A single graphene sheet has one positive energy level $\varepsilon$ at each small distance $q$ from the K point, and $\varepsilon$ grows almost in proportion to $q$: the familiar cone. Stack four sheets and there are four positive levels. The sheet's own level isn't drawn below, but any of the stacks will give it to you.

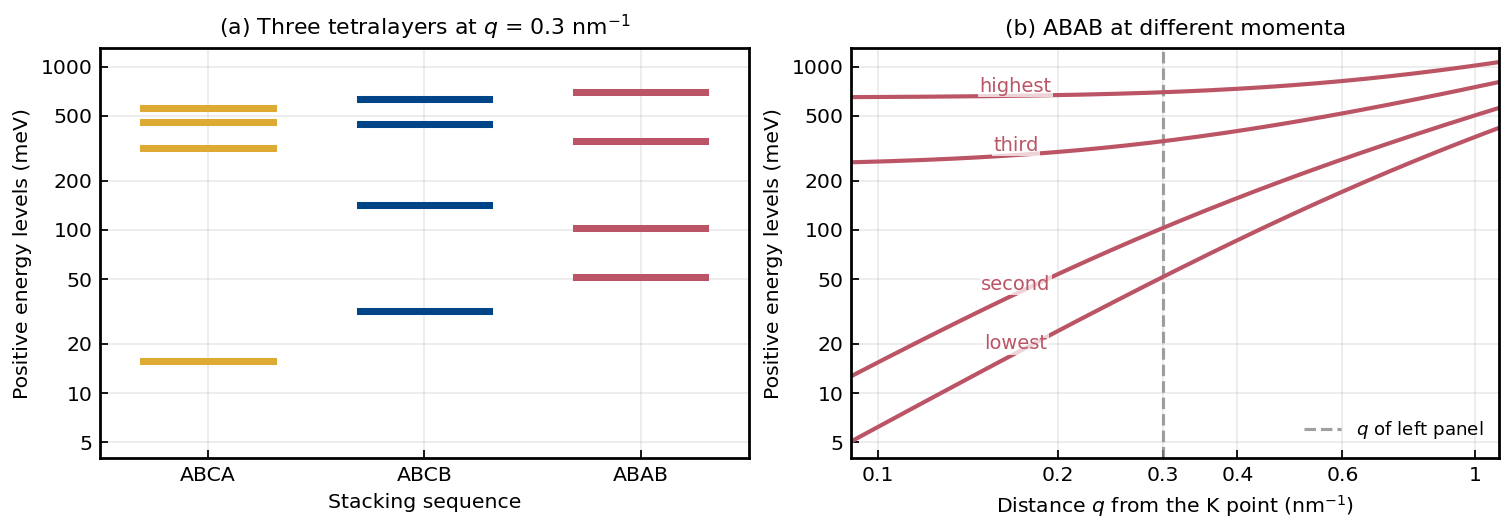

These levels come from a tight-binding model with two hoppings, one between neighbours within a layer and one between atoms directly above each other in adjacent layers. The vertical hopping shifts every level, yet it cancels from their product:

$$E_1E_2E_3E_4=\varepsilon^4 .$$

On a logarithmic axis, a fixed product means a fixed average height. So in panel (a) the four bars of each column balance about the same energy. ABCA has three bars crowded near the top, and its remaining bar must lie far down to compensate.

Take the ABAB bars, at roughly 50, 100, 350 and 700 meV:

$$\varepsilon\approx(50\times100\times350\times700)^{1/4}\ \text{meV}\approx187\ \text{meV}.$$

Dividing by $\hbar q$, with $q=0.3\ \text{nm}^{-1}$, gives the speed of an electron in a single sheet, about $9.5\times10^5$ m/s.

Now move to $q=0.6\ \text{nm}^{-1}$ in panel (b), read the four curves and take the fourth root again. Your result should be close to twice the previous one, as the cone requires. No single curve behaves that way: between these two momenta the lower two more than double, while the upper two fall short of doubling. The straight-line growth of the single sheet survives in how the levels multiply together. In ABAB a pair is enough: the lowest and highest levels multiply to $\varepsilon^2$, and so do the middle two. In ABCA and ABCB the bars don't pair off like this, and you need all four.

Real stacks also have weaker hoppings, such as skew ones between layers, so the product rule is exact only within this model.